\section*{Cross-effect DNP under spinning: the on/off ratio is not the gain}

The first calculation below is wrong: it quotes the microwave on/off signal ratio as the gain of dynamic nuclear polarisation (DNP), the transfer of polarisation from electrons to nuclei. The gain is $G=P_{\mathrm{on}}/P_B$, the nuclear polarisation under microwaves divided by its Boltzmann value. Polarisation means the fractional population of a spin's lower level minus that of its upper level, kept to first order in $\hbar\omega/k_BT$.

The model is a bis-nitroxide, a molecule with two unpaired electrons $a$ and $b$, coupled to one proton at $B_0=9.4$~T and $T=100$~K. Magic-angle spinning at $\nu_r=\omega_r/2\pi=8$~kHz turns the molecule in the field and modulates the electron frequencies, taken as
\begin{equation}
\omega_{a,b}=\omega_e\pm\frac{A}{2}\sin\omega_rt,\qquad \omega_e=\frac{g\mu_BB_0}{\hbar}.
\end{equation}
With electron spins $S$ and proton spin $I$, the Hamiltonian in the frame rotating at the microwave frequency $\omega_m=\omega_e-\Omega$ is
\begin{equation}
\frac{H}{\hbar}=\sum_{j=a,b}\left[(\omega_j-\omega_m)S_{jz}+\omega_1S_{jx}\right]-\omega_nI_z+\frac{D_0}{2}\left(S_a^+S_b^-+S_a^-S_b^+\right)+BS_{az}I_x .
\end{equation}
We assume $g=2$, an electron relaxation time $T_{1e}=1$~ms, and these constant angular frequencies, each divided by $2\pi$: modulation $A$, 600~MHz; proton frequency $\omega_n$, 400~MHz; electron coupling $D_0$, 3~MHz; hyperfine coupling $B$, 3~MHz; microwave amplitude $\omega_1$, 0.4~MHz; offset $\Omega$, 50~MHz. All results are the model's.

\subsection*{The wrong attempt}

The signal is proportional to the proton polarisation. The model's on/off ratio, derived below, is $\varepsilon=P_{\mathrm{on}}/P_{\mathrm{off}}=819$. The attempt argues that without microwaves the proton is in thermal equilibrium:
\begin{equation}
P_{\mathrm{off}}=P_B=\frac{\hbar\omega_n}{2k_BT}\qquad\mbox{(first equality wrong)}.
\label{eq:wrong}
\end{equation}
With $P_B=96.0$~ppm it reaches the wrong answers $G=\varepsilon=819$ and $P_{\mathrm{on}}=7.87$\,\%.

\subsection*{The symptom}

Label the electrons $h$ and $l$ by their momentarily higher and lower frequency. Their equilibrium polarisations, averaged over a turn, are
\begin{equation}
P_{h,l}^0=\frac{\hbar(\omega_e\pm A/\pi)}{2k_BT}.
\end{equation}
As shown below, the cross effect gives the proton the difference of two electron polarisations, each lying between zero and $P_h^0=6.32$\,\%. Hence $G\le P_h^0/P_B=658$. The attempt exceeds this ceiling.

\subsection*{The faulty line}

The fault is Eq.~(\ref{eq:wrong}). Electrons separated by $\omega_n$ differ in polarisation by $P_B$ if they are in equilibrium at their momentary frequencies. Spinning, however, reverses their frequency order every 62.5~$\mu$s, which is shorter than $T_{1e}$. The rotor drives the spins even with the microwaves off.

\subsection*{The mended derivation}

Consider two states with Hamiltonian $\hbar(\delta\sigma_z+\Delta\sigma_x)/2$, where $\sigma_{x,z}$ are Pauli matrices. By the Landau--Zener formula, an isolated linear sweep of the detuning $\delta$ through zero exchanges their populations with probability
\begin{equation}
p=1-\exp\left(-\frac{\pi\Delta^2}{2|d\delta/dt|}\right).
\end{equation}
We treat crossings as independent and discard coherences and spin correlations between them. Three kinds enter.

\emph{Microwave.} Electron $l$ meets $\omega_m$ four times per turn, with $\Delta=\omega_1$ and $|d\delta/dt|=\omega_r\sqrt{A^2/4-\Omega^2}$, giving $p_{\mathrm{mw}}=0.101$.

\emph{Electron--electron.} Twice per turn $\omega_a=\omega_b$, with $\Delta=D_0$ and $|d\delta/dt|=\omega_rA$, giving $p_{\mathrm{ee}}=0.947$.

\emph{Cross effect.} Four times per turn $\omega_h-\omega_l=\omega_n$, with $|d\delta/dt|=\omega_r\sqrt{A^2-\omega_n^2}$. The states $|{\uparrow\downarrow}\alpha\rangle$ and $|{\downarrow\uparrow}\beta\rangle$ then cross (electron $h$ first; $\downarrow$ and $\alpha$ are the lower electron and proton levels). For $D_0,B\ll\omega_n$, two second-order paths of equal sign connect them, each of size $(D_0/2)(B/4)/\omega_n$. Their sum is $\Delta/2$, so for $p_{\mathrm{ce}}\ll1$
\begin{equation}
\Delta=\frac{D_0B}{2\omega_n},\qquad
p_{\mathrm{ce}}\simeq\frac{\pi D_0^2B^2}{8\omega_n^2\omega_r\sqrt{A^2-\omega_n^2}} .
\end{equation}
Here $p_{\mathrm{ce}}=55.6$~ppm. With $A$ and $\omega_n$ proportional to $B_0$, this probability per crossing scales as $B_0^{-3}$.

The two states have populations $(1\mp P_h)(1\pm P_l)(1\pm P_n)/8$, where $P_n$ is the proton polarisation. One crossing therefore changes $P_n$ by
\begin{equation}
\frac{p_{\mathrm{ce}}}{2}\left[P_h-P_l-(1-P_hP_l)P_n\right].
\end{equation}
We give the proton no other relaxation path. In the quasi-steady state, which repeats every turn, the net transfer vanishes, and to first order
\begin{equation}
P_n=P_h-P_l .
\end{equation}

A microwave crossing multiplies $P_l$ by $1-2p_{\mathrm{mw}}$. An electron--electron crossing swaps the labels $h$ and $l$. A successful transfer swaps the polarisations too and preserves $P_h-P_l$; a failed one reverses it. Taking $p_{\mathrm{mw}}$, $1-p_{\mathrm{ee}}$ and $1/(\nu_rT_{1e})$ as small, we replace the events by mean rates:
\begin{equation}
T_{1e}\frac{dP_h}{dt}=P_h^0-P_h-\kappa(P_h-P_l),
\end{equation}
\begin{equation}
T_{1e}\frac{dP_l}{dt}=P_l^0-P_l+\kappa(P_h-P_l)-sP_l .
\end{equation}
The mixing parameter is $\kappa=2\nu_rT_{1e}(1-p_{\mathrm{ee}})=0.841$, and the saturation parameter is $s=8\nu_rT_{1e}p_{\mathrm{mw}}=6.45$. These equations keep both polarisations between zero and $P_h^0$. Setting the derivatives to zero gives
\begin{equation}
P_n(s)=\frac{P_h^0-P_l^0+sP_h^0}{1+2\kappa+s(1+\kappa)} .
\end{equation}
Thus $P_{\mathrm{on}}=P_n(s)$ and $P_{\mathrm{off}}=P_n(0)$, whose ratio is the $\varepsilon$ quoted above. Equation~(\ref{eq:wrong}) is replaced by
\begin{equation}
\chi=\frac{P_{\mathrm{off}}}{P_B}=\frac{2A}{\pi\omega_n(1+2\kappa)},\qquad G=\chi\,\varepsilon .
\end{equation}

\subsection*{The size of the error}

In this model $\chi=0.356$: spinning without microwaves depolarises the proton from 96.0~ppm to 34.2~ppm. With microwaves it reaches 2.80\,\%, not 7.87\,\%. The gain is $G=292$, below the ceiling of 658. Quoting the on/off ratio of 819 overstates the gain by the factor $1/\chi=2.81$.

The electron relaxation time $T_{1e}$ is varied in the plot of $\varepsilon$ and $G$, with $\nu_r=8$~kHz and all other parameters held fixed. Over the range shown, a longer $T_{1e}$ raises the on/off ratio far above the ceiling $P_h^0/P_B$, while the gain stays below it and falls. The two move apart because $\kappa$ grows in proportion to $T_{1e}$, so that spinning depletes $P_{\mathrm{off}}$ ever more strongly.

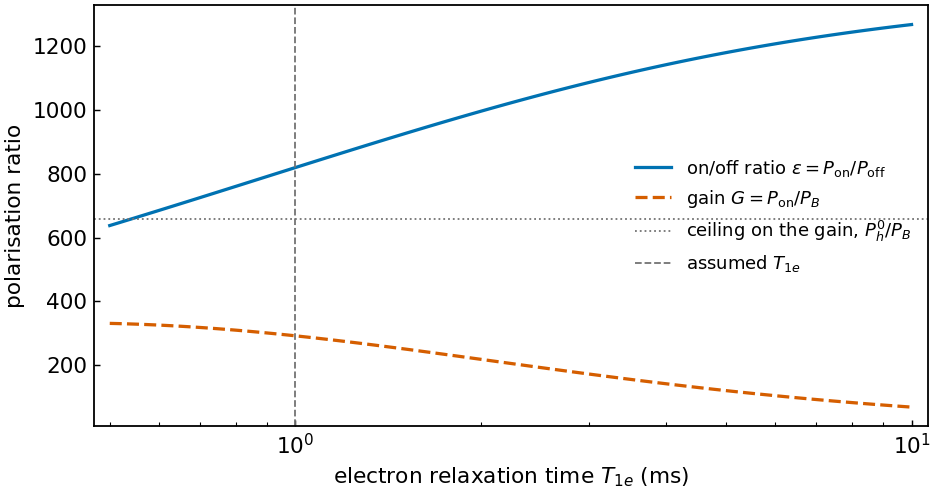

